# Minimum shunt conductance for unconditional stability

## 1. Premises and conventions

- Linear two-port at one angular frequency $\omega$; phasors carry $e^{j\omega t}$; port currents are counted into the two-port:
$$I_1=y_{11}V_1+y_{12}V_2,\qquad I_2=y_{21}V_1+y_{22}V_2 .$$
- $g_{ik}=\mathrm{Re}\,y_{ik}$ and $b_{ik}=\mathrm{Im}\,y_{ik}$, with $g_{11}>0$ and $g_{22}>0$.
- The feedback product is $P=y_{12}y_{21}=|P|e^{j\theta}$, with $P\neq0$ and $-\pi<\theta\le\pi$.
- The stability factor is
$$K=\frac{2g_{11}g_{22}-\mathrm{Re}\,P}{|P|},$$
and the given two-port has $K<1$.
- A passive termination has an admittance with non-negative real part, or is a short circuit.
- *Unconditionally stable at $\omega$* means: the input conductance is positive for every passive load, and the output conductance is positive for every passive source termination.

**Task.** A conductance $G\ge0$ is connected across the input port. Find the boundary value $G_{\min}$ above which the combination is unconditionally stable at $\omega$.

**Effect of $G$.** It draws the extra current $GV_1$ at port 1. Hence $y_{11}\to y_{11}+G$, while $y_{12}$, $y_{21}$, $y_{22}$ and $P$ are unchanged.

## 2. Input admittance under load

A load $Y_L$ at port 2 imposes $I_2=-Y_LV_2$. The second port equation then gives
$$V_2=-\frac{y_{21}}{y_{22}+Y_L}V_1 .$$
The denominator is non-zero, because its real part is at least $g_{22}>0$. Insertion in the first port equation, with $G$ included, gives
$$Y_{\rm in}=y_{11}+G-\frac{P}{y_{22}+Y_L}.$$

Put $w=y_{22}+Y_L$ and $u=1/w$. Then
$$\mathrm{Re}\,Y_{\rm in}=g_{11}+G-\mathrm{Re}(Pu).$$
A short circuit has $V_2=0$ and $Y_{\rm in}=y_{11}+G$, which is the same formula with $u=0$.

The worst load is therefore the one that maximises $\mathrm{Re}(Pu)$.

## 3. The passive loads fill a disk

Write $w=g_{22}+q+jb$. Here $q=\mathrm{Re}\,Y_L\ge0$, and $b$ takes any real value. Expanding the square,
$$\left|u-\frac1{2g_{22}}\right|^2=\frac1{|w|^2}-\frac{g_{22}+q}{g_{22}|w|^2}+\frac1{4g_{22}^2}
=\frac1{4g_{22}^2}-\frac{q}{g_{22}|w|^2}.$$

Consequences:

- $q\ge0$ places $u$ in the closed disk with centre $1/(2g_{22})$ and radius $1/(2g_{22})$.
- Conversely, each non-zero $u$ in this disk has $q\ge0$, so it belongs to the passive load $Y_L=1/u-y_{22}$.
- The remaining point $u=0$ is the short circuit.
- Lossless loads, $q=0$, lie on the rim.

Passive loads and points of the closed disk thus correspond one to one.

## 4. The worst load

Every point of the disk has the form
$$u=\frac{1}{2g_{22}}+\rho e^{j\varphi},\qquad 0\le\rho\le\frac1{2g_{22}} .$$
Therefore
$$\mathrm{Re}(Pu)=\frac{\mathrm{Re}\,P}{2g_{22}}+\rho|P|\cos(\theta+\varphi).$$
The last term is largest at $\rho=1/(2g_{22})$ and $\varphi=-\theta$, so
$$\max_u\mathrm{Re}(Pu)=\frac{|P|+\mathrm{Re}\,P}{2g_{22}} .$$
Since $P\ne0$, one point of the disk attains this maximum:
$$u_*=\frac{1+e^{-j\theta}}{2g_{22}} .$$

The smallest input conductance over all passive loads is
$$m_{\rm in}(G)=g_{11}+G-\frac{|P|+\mathrm{Re}\,P}{2g_{22}} .$$

**The load itself.** The premise $K<1$ reads
$$2g_{11}g_{22}<|P|+\mathrm{Re}\,P .$$
The left side is positive, so $P$ is not a negative real number and $\theta\neq\pi$. Hence $u_*\ne0$. With $1+e^{-j\theta}=2\cos(\theta/2)\,e^{-j\theta/2}$,
$$w_*=\frac1{u_*}=\frac{g_{22}\,e^{j\theta/2}}{\cos(\theta/2)}=g_{22}\left(1+j\tan\frac\theta2\right).$$
Subtracting $y_{22}$ leaves a lossless load:
$$Y_{L*}=j\left(g_{22}\tan\frac\theta2-b_{22}\right),\qquad \tan\frac\theta2=\frac{\mathrm{Im}\,P}{|P|+\mathrm{Re}\,P}.$$

## 5. The output port

A source termination $Y_S$ at port 1 gives, by exchange of the ports,
$$Y_{\rm out}=y_{22}-\frac{P}{y_{11}+G+Y_S}.$$
Sections 3 and 4 apply with $g_{22}$ replaced by $g_{11}+G>0$ in the disk. The smallest output conductance is
$$m_{\rm out}(G)=g_{22}-\frac{|P|+\mathrm{Re}\,P}{2(g_{11}+G)} .$$
Multiplication by $g_{11}+G$ shows that
$$(g_{11}+G)\,m_{\rm out}(G)=g_{22}\,m_{\rm in}(G).$$
Both factors in front are positive. The two minima therefore have the same sign and vanish at the same $G$. One condition secures both ports.

## 6. Result

Setting $m_{\rm in}(G)=0$ gives
$$\boxed{G_{\min}=\frac{|y_{12}y_{21}|+\mathrm{Re}(y_{12}y_{21})}{2g_{22}}-g_{11}}$$

Since $m_{\rm in}(G)=G-G_{\min}$:

- $G<G_{\min}$: the load $Y_{L*}$ produces a negative input conductance.
- $G=G_{\min}$: the input conductance is non-negative for every passive load and zero for $Y_{L*}$.
- $G>G_{\min}$: both ports have positive conductance for every passive termination, so the two-port is unconditionally stable at $\omega$.

$G_{\min}$ is thus the greatest lower bound of the stabilising conductances. The strict definition of section 1 excludes the bound itself.

**What happens at the bound.** Load the output with $Y_{L*}$ and connect the lossless source termination $Y_S=-j\,\mathrm{Im}\,Y_{\rm in}$. Then $Y_{\rm in}+Y_S=0$. The undriven node equation $(Y_{\rm in}+Y_S)V_1=0$ admits $V_1\ne0$, which is a sustained oscillation at $\omega$. For $G>G_{\min}$ and finite passive $Y_S$, the sum has a positive real part, and $V_1=0$ follows.

**In terms of $K$.** With $G$ connected,
$$K(G)=\frac{2(g_{11}+G)g_{22}-\mathrm{Re}\,P}{|P|}=K+\frac{2g_{22}}{|P|}G .$$
This rises linearly in $G$. Setting $K(G)=1$ gives
$$G_{\min}=\frac{|P|(1-K)}{2g_{22}},$$
which is the boxed result after insertion of $K$. It is positive because $K<1$.

**Conductance at the output instead.** Exchange of the ports gives the corresponding bound
$$G_{\min}^{\rm out}=\frac{|P|(1-K)}{2g_{11}}=\frac{g_{22}}{g_{11}}\,G_{\min}.$$
The port with the larger conductance needs the larger addition when it alone is loaded.

**Shunt susceptances.** A lossless shunt element at either port changes $b_{11}$ or $b_{22}$. Neither appears in $G_{\min}$, so the bound is unchanged.

## 7. Illustration: silicon LDMOS model at 900 MHz

**Model.** Common-source small-signal circuit: gate resistance $R_g$ in series with an internal gate node at voltage $V$; capacitances $C_{gs}$, $C_{gd}$, $C_{ds}$; transconductance $g_m$; output conductance $g_{ds}$. All element values are assumed, so the results are those of the model.

| Element | Assumed value |
|---|---|
| $g_m$ | 500 mS |
| $g_{ds}$ | 5 mS |
| $C_{gs}$ | 20 pF |
| $C_{gd}$ | 0.5 pF |
| $C_{ds}$ | 10 pF |
| $R_g$ | 1 Ω |

**Internal admittances.** Current balance at the internal gate and at the drain gives
$$a_{11}=j\omega(C_{gs}+C_{gd}),\qquad a_{12}=-j\omega C_{gd},$$
$$a_{21}=g_m-j\omega C_{gd},\qquad a_{22}=g_{ds}+j\omega(C_{ds}+C_{gd}).$$

**Gate resistance.** Insert $V=V_1-R_gI_1$ in $I_1=a_{11}V+a_{12}V_2$ and put $D=1+R_ga_{11}$:
$$I_1=\frac{a_{11}V_1+a_{12}V_2}{D},\qquad V=\frac{V_1-R_ga_{12}V_2}{D}.$$
With $I_2=a_{21}V+a_{22}V_2$ this yields
$$y_{11}=\frac{a_{11}}D,\quad y_{12}=\frac{a_{12}}D,\quad y_{21}=\frac{a_{21}}D,\quad y_{22}=a_{22}-\frac{R_ga_{12}a_{21}}D .$$

| Parameter | Real part (mS) | Imaginary part (mS) |
|---|---|---|
| $y_{11}$ | 13.3 | 114 |
| $y_{12}$ | −0.323 | −2.79 |
| $y_{21}$ | 493 | −60.0 |
| $y_{22}$ | 5.17 | 60.8 |

**Stability factor.** The feedback product has $\mathrm{Re}\,P$ = −327 mS² and $|P|$ = 1390 mS². Hence $K$ = 0.333. Both port conductances are positive and $K<1$, so the premises hold.

**Minimum conductance.** The boxed formula gives $G_{\min}$ = 90.1 mS, a shunt resistance of 11.1 Ω. At the output port alone the bound would be 35.1 mS.

**Worst load.** $Y_{L*}$ has the susceptance −67.3 mS. Its negative sign makes it inductive, with inductance $-1/(\omega\,\mathrm{Im}\,Y_{L*})$ = 2.63 nH. Without the added conductance, this load gives the input conductance $-G_{\min}$ = −90.1 mS.

How does the added conductance remove the negative input conductance? The plot shows $\mathrm{Re}\,Y_{\rm in}$ of the model at 900 MHz against the susceptance of a lossless load, for $G=0$ and for $G=G_{\min}$ = 90.1 mS. Without added conductance the curve dips below zero and is lowest at $Y_{L*}$; $G_{\min}$ lifts the whole curve until this minimum just touches zero.

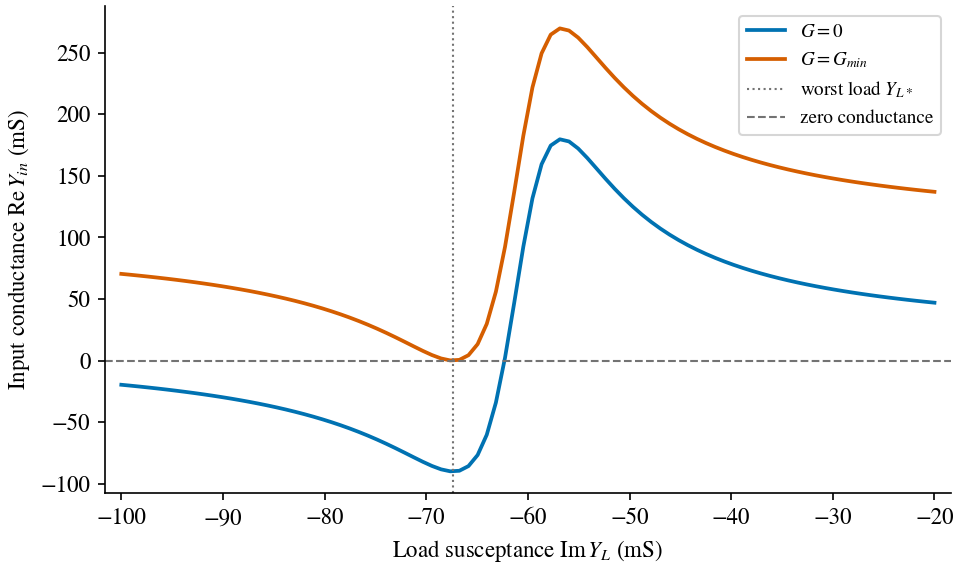

**Choice of resistor.** An assumed ideal shunt resistor of 10 Ω supplies 100 mS, which exceeds $G_{\min}$. The stability factor becomes 1.07, above 1, and the model transistor with this resistor is unconditionally stable at 900 MHz.